Dear colleague,

Compression wrinkles an implanted crust against the bending stiffness of the crust and the elastic support of the resist below it. Here is the threshold as a worked problem, for a model system with round parameter values.

PROBLEM

A carbonized crust of thickness h = 40 nm covers a wide pad of rubbery resist on a wafer. The stack is held at 120 °C in solvent vapour. The resist between crust and wafer has thickness H = 2000 nm in its swollen state.

Assumed parameters of the model:
• crust: Young's modulus E_f = 20 GPa, Poisson's ratio ν_f = 0.25
• swollen resist: Young's modulus E_s = 3 MPa, incompressible during wrinkling
• thermal expansion coefficient of the crust minus that of the wafer: Δα = 4 × 10⁻⁶ K⁻¹

The crust is flat and free of stress at 25 °C before it takes up vapour. Find:
(a) the compressive strain at which it wrinkles, and the wavelength;
(b) the compressive force per width at that point;
(c) the free linear expansion β that vapour uptake must give the crust to start wrinkling at 120 °C;
(d) a bound on the change that the finite resist thickness makes.

Premises: both layers are isotropic and linearly elastic, and the swollen resist carries no shear stress before wrinkling. The crust is a thin plate that stays bonded. Its underside has no tangential displacement, and its bending balance includes the normal pressure of the resist but no moment from interfacial shear. Parts (a) to (c) treat the resist as infinitely deep.

SOLUTION

1. Support from the resist

Let x run along the surface and z into the resist, with z = 0 at the crust. Give the crust a small deflection w = A cos kx, positive into the resist. With t = kz, write the displacements in the resist as

vertical: A f(t) cos kx
horizontal: −A f′(t) sin kx

These satisfy incompressibility for any f. With shear modulus μ = E_s/3, the horizontal force balance gives the pressure

p = μkA [f‴(t) − f′(t)] cos kx,

and the vertical balance then requires f⁗ − 2f″ + f = 0.

At the crust, f(0) = 1 and f′(0) = 0. For a deep resist f must decay, so

f(t) = (1 + t) e^(−t), with f‴(0) = 2.

The vertical normal strain vanishes at z = 0 because f′(0) = 0. The normal pressure on the crust is therefore p = 2μk w. Define the plane-strain moduli

Ē_f = E_f/(1 − ν_f²)
Ē_s = E_s/(1 − 1/4) = 4E_s/3,

where the second uses Poisson's ratio 1/2. Then 2μk = Ē_s k/2.

2. Balance of the crust

Let N be the compressive force per width along x. The plate equation is

(Ē_f h³/12) w⁗ + N w″ + (Ē_s k/2) w = 0.

Inserting w = A cos kx gives

N = Ē_f h³k²/12 + Ē_s/(2k).

Define ε = N/(Ē_f h). This is the compressive strain along x that produces N when the strain along y is zero. Hence

ε(k) = (kh)²/12 + Ē_s/(2Ē_f kh).

3. The threshold

Setting dε/dk = 0 gives (k_c h)³ = 3Ē_s/Ē_f. Put this back, with s = k/k_c:

ε(k) = [(k_c h)²/4] × [s²/3 + 2/(3s)].

The second bracket minus 1 equals (s − 1)²(s + 2)/(3s), which is positive for every positive s except s = 1. The stationary point is therefore the lowest threshold over all wavelengths:

ε_c = (1/4)(3Ē_s/Ē_f)^(2/3)
λ_c = 2πh [Ē_f/(3Ē_s)]^(1/3)

Both moduli in these formulas are plane-strain moduli.

Compressive strain ε(k) is plotted against kh for a deep resist, together with its bending and support terms, at fixed E_f = 20 GPa, ν_f = 0.25 and E_s = 3 MPa. The support term dominates at small kh and the bending term at large kh. Their sum is lowest at k_c h = 0.0825, where the support term is twice the bending term.

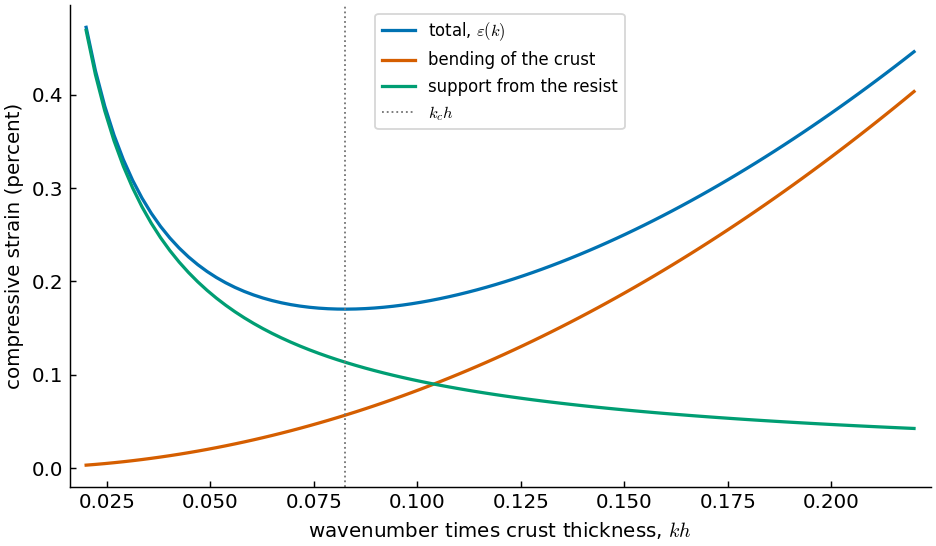

4. Parts (a) and (b)

Ē_f = 20 GPa/(1 − 0.25²) = 21.3 GPa
Ē_s = (4/3) × 3 MPa = 4 MPa
k_c h = (3 × 4 MPa / 2.13 × 10⁴ MPa)^(1/3) = 0.0825

(a) ε_c = (k_c h)²/4 = 0.00170, or 0.170 percent.
λ_c = 2π × 40 nm / 0.0825 = 3040 nm.

(b) N_c = Ē_f h ε_c = 1.45 N/m. Dividing by h gives a compressive stress of 36.3 MPa.

5. Part (c): what loads the crust

The wafer fixes the in-plane size of the resist, so swelling of the resist goes into its thickness and does not compress the crust in plane. The load comes from expansion that the crust itself is denied. Let e be its free linear expansion relative to the wafer, equal in both in-plane directions and fully blocked. Hooke's law for plane stress gives

N = h E_f (e + ν_f e)/(1 − ν_f²) = Ē_f h (1 + ν_f) e.

Thus ε = (1 + ν_f)e, and wrinkling starts at

e_c = ε_c/(1 + ν_f) = 0.00170/(1 + 0.25) = 0.00136.

By isotropy, a sinusoidal mode of wavelength λ_c has this same threshold whatever its direction in the plane.

Heating supplies

Δα ΔT = 4 × 10⁻⁶ K⁻¹ × (120 − 25) K = 3.80 × 10⁻⁴.

Vapour uptake must supply the rest:

β = e_c − Δα ΔT = 9.83 × 10⁻⁴, or 0.0983 percent linear expansion.

6. Part (d): finite resist thickness

At the wafer both displacements vanish, so f(T) = f′(T) = 0 with T = kH. The solution that also meets the conditions at the crust is

f(t) = cosh t − g (sinh t − t cosh t) − b t sinh t
g = (sinh T cosh T + T)/(sinh² T − T²)
b = sinh² T/(sinh² T − T²)

Now f‴(0) = 2g, so the support is multiplied by g. Since cosh T > sinh T > T for positive T, g exceeds 1 at every wavelength, and the finite layer raises the threshold.

An upper bound follows from evaluating the strain at the old k_c. There, bending contributes ε_c/3 and the support contributes 2ε_c/3, the latter now multiplied by g. The new minimum cannot lie above this value:

ε_c < ε_c(H) ≤ ε_c [1 + (2/3)(g − 1)].

With T = 0.0825 × 2000 nm / 40 nm = 4.13, g = 1.023. The threshold strain rises by at most 1.5 percent. The required vapour expansion then lies between 0.0983 and 0.100 percent.

7. What to vary

In the deep-resist formula the threshold strain does not depend on crust thickness, while the wavelength is proportional to it. At fixed crust properties, an eightfold drop in E_s lowers ε_c by a factor of 4 and doubles λ_c. A measured wavelength and crust thickness also give the strain threshold without either modulus, since ε_c = (πh/λ_c)² under the premises above.